\section{Degree of dissociation at which atoms overtake molecules}

A gas of halogen molecules $\mathrm{X_2}$, with X one of F, Cl, Br or I, is partly dissociated and etches silicon without ion bombardment. Let $a$ be the dissociated fraction, and let $g_1$ and $g_2$ be the reaction probabilities of atoms and molecules. Under the premises below, atoms remove more silicon than molecules when
\begin{equation}
a>a_c,\qquad a_c=\frac{g_2}{g_2+\sqrt{2}\,g_1}.
\label{eq:result}
\end{equation}
The derivation counts the particles in the gas, then their arrivals at the surface, and finally the silicon atoms that they remove.

\subsection{Premises and conventions}

Index 1 denotes atoms X and index 2 denotes molecules $\mathrm{X_2}$. All densities are number densities in the gas next to the surface, and all fluxes and rates are per unit area and time.

\begin{enumerate}
\item The atom has mass $m$ and the molecule has mass $2m$.
\item Both species are ideal gases at one temperature $T$. The particles that travel towards the surface have the Maxwell velocity distribution belonging to $T$ and to their density $n_1$ or $n_2$.
\item The reaction probability is the number of particles consumed divided by the number that strike the surface. It satisfies $0<g_1\le 1$ and $0<g_2\le 1$, and neither probability depends on $a$.
\item A consumed molecule delivers both of its atoms to the etch product. A molecule that is not consumed returns to the gas intact.
\item Etching is steady, so the amount of halogen held on the surface is constant. All consumed halogen leaves as $\mathrm{SiX_\nu}$, with the same $\nu$ for halogen from atoms and from molecules.
\end{enumerate}

The comparison concerns silicon atoms removed through each channel. It is therefore a comparison of etch rates, because both channels remove the same solid.

\subsection{Step 1: densities in the dissociated gas}

Let $n_0$ be the density of $\mathrm{X_2}$ units, counting both the intact molecules and those that have been split. A fraction $a$ of these units is split, and each split unit supplies two atoms. Hence
\begin{equation}
n_1=2a\,n_0,\qquad n_2=(1-a)\,n_0 .
\label{eq:densities}
\end{equation}
The count of halogen nuclei confirms this, since $n_1+2n_2=2n_0$ for every $a$ between 0 and 1.

The degree of dissociation differs from the mole fraction of atoms. The total particle density is $n_1+n_2=(1+a)n_0$, so the mole fraction is
\begin{equation}
x=\frac{n_1}{n_1+n_2}=\frac{2a}{1+a}.
\label{eq:molefraction}
\end{equation}

\subsection{Step 2: arrivals at the surface}

Consider one species of density $n$ and particle mass $M$. Let $v$ be the velocity component perpendicular to the surface, positive towards it. Its normalized Maxwell distribution is
\begin{equation}
f(v)=\sqrt{\frac{M}{2\pi k_BT}}\;
\exp\!\left(-\frac{Mv^2}{2k_BT}\right).
\end{equation}
Particles with component $v>0$ reach unit area during a short time $dt$ if they start within the distance $v\,dt$. Their contribution to the flux is thus $n\,v f(v)\,dv$, and the total flux is
\begin{equation}
\Gamma=n\int_0^\infty v f(v)\,dv .
\end{equation}
Substitute $w=Mv^2/(2k_BT)$, for which $v\,dv=(k_BT/M)\,dw$. The remaining integral of $e^{-w}$ from 0 to $\infty$ equals 1, and therefore
\begin{equation}
\Gamma=n\sqrt{\frac{M}{2\pi k_BT}}\;\frac{k_BT}{M}
=n\sqrt{\frac{k_BT}{2\pi M}} .
\label{eq:flux}
\end{equation}

Setting $M=m$ for atoms and $M=2m$ for molecules, and using the densities \eqref{eq:densities}, gives
\begin{equation}
\Gamma_1=2a\,n_0\sqrt{\frac{k_BT}{2\pi m}},\qquad
\Gamma_2=(1-a)\,n_0\sqrt{\frac{k_BT}{4\pi m}} .
\label{eq:twofluxes}
\end{equation}
For $a<1$ their ratio is
\begin{equation}
\frac{\Gamma_1}{\Gamma_2}=\frac{2\sqrt{2}\,a}{1-a}.
\label{eq:fluxratio}
\end{equation}
The factor 2 comes from the two atoms made from one molecule. The factor $\sqrt{2}$ comes from the lower mass of the atom, which gives it a higher thermal speed at the same temperature.

\subsection{Step 3: silicon removed by each species}

The surface consumes $g_1\Gamma_1$ atoms and $g_2\Gamma_2$ molecules per unit area and time. By premise 4, the molecules deliver $2g_2\Gamma_2$ halogen atoms. By premise 5, each silicon atom that leaves takes $\nu$ halogen atoms with it. The two silicon removal rates are therefore
\begin{equation}
R_1=\frac{g_1\Gamma_1}{\nu},\qquad
R_2=\frac{2g_2\Gamma_2}{\nu}.
\label{eq:rates}
\end{equation}
Their sum satisfies the halogen balance $\nu(R_1+R_2)=g_1\Gamma_1+2g_2\Gamma_2$.

Inserting the fluxes \eqref{eq:twofluxes} and taking out the common factors gives
\begin{equation}
R_1=K\sqrt{2}\,g_1a,\qquad R_2=K\,g_2(1-a),\qquad
K=\frac{2n_0}{\nu}\sqrt{\frac{k_BT}{4\pi m}} .
\label{eq:common}
\end{equation}
The factor 2 for the atoms made by dissociation has cancelled against the factor 2 for the atoms delivered by a consumed molecule. The factor $\sqrt{2}$ from the thermal speeds remains.

\subsection{Step 4: the crossover}

The prefactor $K$ is positive, so $R_1>R_2$ is equivalent to
\begin{equation}
\sqrt{2}\,g_1a>g_2(1-a).
\end{equation}
Adding $g_2a$ to both sides collects the terms in $a$:
\begin{equation}
\left(g_2+\sqrt{2}\,g_1\right)a>g_2 .
\end{equation}
The bracket is positive, and division by it preserves the direction of the inequality. This gives \eqref{eq:result}. Each step can be reversed, so the condition is both necessary and sufficient. Since $g_1$ and $g_2$ are positive, $a_c$ lies between 0 and 1, and there is one crossover.

The density $n_0$, the mass $m$ and the number $\nu$ have dropped out. The temperature has dropped out of the gas kinetics as well, and can enter $a_c$ through the ratio $g_2/g_1$.

\subsection{Share of the atomic channel}

The rates \eqref{eq:common} also give the fraction $S=R_1/(R_1+R_2)$ of the silicon that atoms remove:
\begin{equation}
S(a)=\frac{\sqrt{2}\,g_1a}{\sqrt{2}\,g_1a+g_2(1-a)} .
\label{eq:share}
\end{equation}
Its derivative is
\begin{equation}
\frac{dS}{da}=\frac{\sqrt{2}\,g_1g_2}
{\left[\sqrt{2}\,g_1a+g_2(1-a)\right]^2}>0 .
\end{equation}
The share thus rises steadily from $S(0)=0$ to $S(1)=1$ and passes $1/2$ at $a_c$. To find the dissociation that gives a chosen share $S$ between 0 and 1, write \eqref{eq:share} as $(1-S)\sqrt{2}\,g_1a=S\,g_2(1-a)$ and solve for $a$:
\begin{equation}
a_S=\frac{S\,g_2}{S\,g_2+(1-S)\sqrt{2}\,g_1}.
\label{eq:aS}
\end{equation}
Setting $S=1/2$ returns $a_c$.

\subsection{Crossover in terms of gas composition}

If the composition is stated as a mole fraction of atoms, $a_c$ must be converted with \eqref{eq:molefraction}. The crossover mole fraction is
\begin{equation}
x_c=\frac{2a_c}{1+a_c}
=\frac{2g_2}{2g_2+\sqrt{2}\,g_1}
=\frac{\sqrt{2}\,g_2}{\sqrt{2}\,g_2+g_1}.
\label{eq:xc}
\end{equation}
For ideal gases at one temperature, the partial pressures are proportional to the densities. At the crossover they obey
\begin{equation}
\frac{p_1}{p_2}=\frac{x_c}{1-x_c}=\frac{\sqrt{2}\,g_2}{g_1}.
\end{equation}

\subsection{Dependence on the reaction probabilities}

Define $r=g_2/(\sqrt{2}\,g_1)$. Dividing numerator and denominator of \eqref{eq:result} by $\sqrt{2}\,g_1$ gives
\begin{equation}
a_c=\frac{r}{1+r},\qquad \frac{r-a_c}{a_c}=r .
\label{eq:r}
\end{equation}
The simpler expression $r$ therefore overestimates $a_c$ by the relative amount $r$.

The effect of temperature follows if the probabilities are given the form $g_i=A_i\exp[-E_i/(k_BT)]$, with constant $A_i$ and $E_i$. This is an additional premise. From \eqref{eq:r}, $a_c/(1-a_c)=r$, and so
\begin{equation}
\ln\frac{a_c}{1-a_c}
=\ln\frac{A_2}{\sqrt{2}\,A_1}-\frac{E_2-E_1}{k_BT},
\qquad
\frac{d}{dT}\ln\frac{a_c}{1-a_c}=\frac{E_2-E_1}{k_BT^2}.
\end{equation}
If the molecular reaction has the larger activation energy, heating the gas and surface together raises $a_c$. More dissociation is then needed for atoms to overtake molecules.

\subsection{What the counting conventions change}

Suppose first that the question were when more atoms than molecules are consumed. The condition would be $g_1\Gamma_1>g_2\Gamma_2$. With \eqref{eq:fluxratio} it becomes
\begin{equation}
a>\frac{g_2}{g_2+2\sqrt{2}\,g_1}.
\end{equation}
This threshold lies below $a_c$ because it gives a consumed molecule the weight of one halogen atom instead of two. Between the two thresholds, more atoms than molecules are consumed, yet the molecules remove more silicon.

Suppose next that the products differ, with $\mathrm{SiX}_{\nu_1}$ formed from atoms and $\mathrm{SiX}_{\nu_2}$ from molecules. The rates are then $g_1\Gamma_1/\nu_1$ and $2g_2\Gamma_2/\nu_2$, and the same algebra gives
\begin{equation}
a>\frac{\nu_1g_2}{\nu_1g_2+\nu_2\sqrt{2}\,g_1}.
\end{equation}
For $\nu_1=\nu_2$ this reduces to \eqref{eq:result}, which shows where the premise of equal stoichiometry enters.

\subsection{Numerical illustration: F and F$_2$ on a model Si(100) surface}

Take a gas of F and $\mathrm{F_2}$ at 300 K with a total pressure of 100 Pa, and an atomic mass of 18.998 amu. The model surface has an assumed reaction probability $g_1$ of 0.002 for F and an assumed $g_2$ of 0.1 parts per million for $\mathrm{F_2}$. The product is assumed to be $\mathrm{SiF_4}$ in both channels, so $\nu$ is 4. The results below belong to this model and are not measured properties of Si(100).

Equation \eqref{eq:result} gives a crossover degree of dissociation of 35.4 parts per million. By \eqref{eq:xc}, the corresponding mole fraction of atoms is 70.7 parts per million, which is a partial pressure of 7.07 mPa.

The rates can be checked at this composition. The ideal gas law gives $n_0=p/[(1+a_c)k_BT]$, with $p$ the total pressure. Equation \eqref{eq:twofluxes} then gives an atomic flux of 247 per nm$^2$ and second, and a molecular flux of 2.47 million per nm$^2$ and second. With \eqref{eq:rates}, atoms remove 0.123 silicon atoms per nm$^2$ and second, and molecules remove 0.123. The two rates agree, as the crossover requires.

The atomic rate climbs steeply with dissociation and crosses the nearly level molecular rate at $a_c$. The curves show $R_1$ and $R_2$ for the model surface against $a$, with the temperature held at 300 K, the total pressure at 100 Pa, and $g_1$, $g_2$ and $\nu$ at the values assumed above.

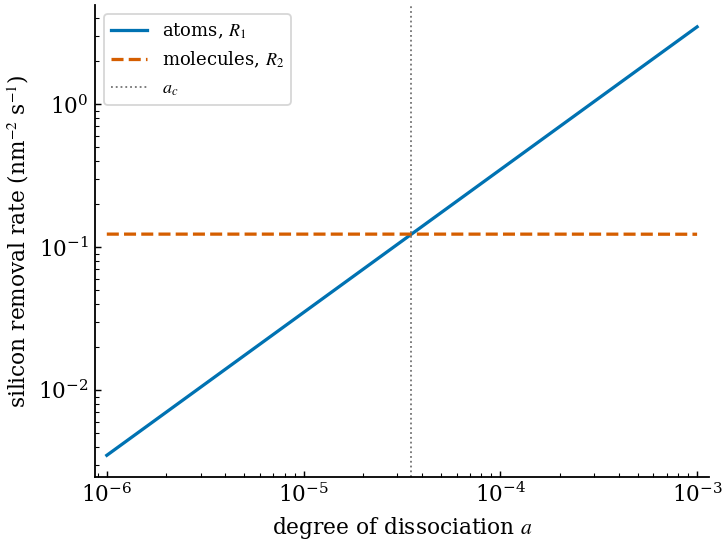

For atoms to remove $9/10$ of the silicon, \eqref{eq:aS} requires a degree of dissociation of 318 parts per million. In this model, the atomic channel therefore dominates while nearly all of the fluorine is still molecular.